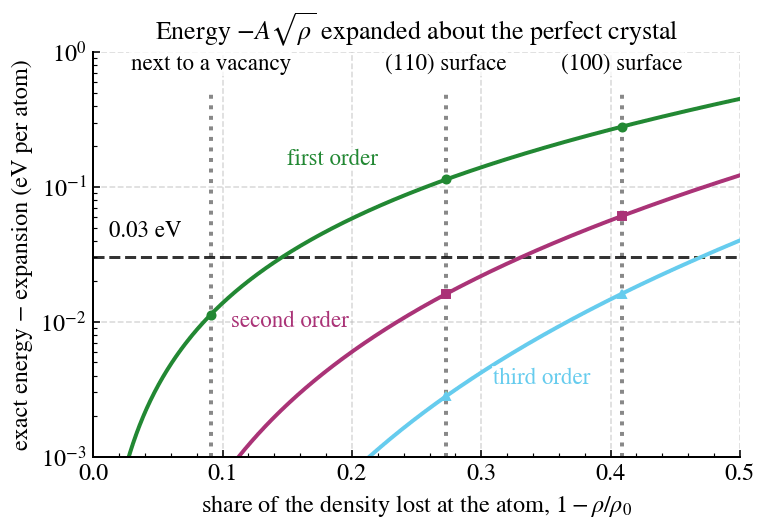

Suppose you want to simulate a bcc metal with a code that accepts only pair, three-atom or four-atom energies. You obtain them by expanding a known many-atom model about the perfect crystal. At which order may you stop for vacancies, and at which for surfaces?

The metal here is a Finnis–Sinclair model fitted to values close to those of molybdenum, with all atoms held at their ideal lattice sites. Each atom has a bonding energy $-A\sqrt{\rho}$, where $A$ is a constant and $\rho$ is a sum of contributions from its neighbours. The model's repulsion is already a pair energy, so only the square root has to be approximated.

**Derivation.** Let $\rho_0$ be the value of $\rho$ in the perfect crystal, $s=1-\rho/\rho_0$ the share lost, and $B=A\sqrt{\rho_0}=10.47$ eV. Then

$$-A\sqrt{\rho}=-B\sqrt{1-s}=-B+B\left(\frac{s}{2}+\frac{s^2}{8}+\frac{s^3}{16}+\frac{5s^4}{128}+\dots\right).$$

Because $\rho$ is a sum over neighbours, the term in $s$ needs only pairs of atoms. Squaring the sum brings in two neighbours at once, hence triples; cubing it brings in groups of four. The order at which you stop therefore tells you which terms the code must accept.

Stop after order $n$, and call the next coefficient $c_{n+1}$. All omitted terms are positive, and the coefficients decrease, so each omitted term is less than $s$ times the one before it. Summing the geometric series gives, for $0<s<1$,

$$B\,c_{n+1}s^{n+1}<\text{exact}-\text{expansion}<\frac{B\,c_{n+1}s^{n+1}}{1-s}.$$

The error has a fixed sign: the truncated energy is always too low. The expansion makes lost neighbours too cheap, and errors on different atoms add up instead of cancelling.

**Test.** An atom in the (110) surface has $s\approx0.27$. At second order, $c_3=1/16$, and the bounds are

$$\frac{10.47\times0.27^3}{16}\approx0.013\ \text{eV}\quad\text{and}\quad\frac{0.013}{0.73}\approx0.018\ \text{eV}.$$

The magenta square on the (110) line should lie between them. Read its height on the logarithmic axis: it does, and it clears the dashed tolerance of 0.03 eV per atom.

**Choosing for surfaces.** For (110), then, second order meets the tolerance, while the green circle on the same line rules out first order. An atom in the (100) surface has $s\approx0.41$, and there the lower bound at second order is already

$$\frac{10.47\times0.41^3}{16}\approx0.045\ \text{eV},$$

so the second-order expansion fails without any need for the exact energy. Now compare the light blue triangle on the (100) line with the magenta square on the (110) line. Their heights show what the more open face costs: one further order, just to keep the accuracy you had. To treat both faces with this expansion, choose the order of that triangle.

If your code stops at triples, refit instead. Raising the coefficient of $s^2$ from $1/8$ to $0.15$ adds about 0.02 eV at (110) and 0.04 eV at (100), which brings both faces within 0.03 eV. The price is a changed curvature at $s=0$, on which the crystal's bulk modulus depends.

**Choosing for a vacancy.** Here the tolerance must be applied to the whole defect. The green circle on the vacancy line lies below the dashed line, at about 0.011 eV, so first order is good enough for any one neighbouring atom. But a vacancy in a bcc crystal has eight nearest neighbours, and their errors share a sign:

$$8\times0.011\approx0.09\ \text{eV}.$$

If 0.03 eV is the allowance for the vacancy energy itself, the first-order expansion is out.

To judge second order, follow the magenta curve to the left and see where it leaves the frame. It does so before reaching the vacancy line, so each nearest neighbour contributes less than 0.001 eV. The six second neighbours lose a smaller share of $\rho$ and contribute less still. All fourteen together stay below 0.014 eV, and three-atom terms are sufficient.

For another tolerance, move the dashed line. For a single atom, pick the lowest curve order that passes beneath it at your $s$; for a defect energy, first add the errors of all the atoms that have lost neighbours.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
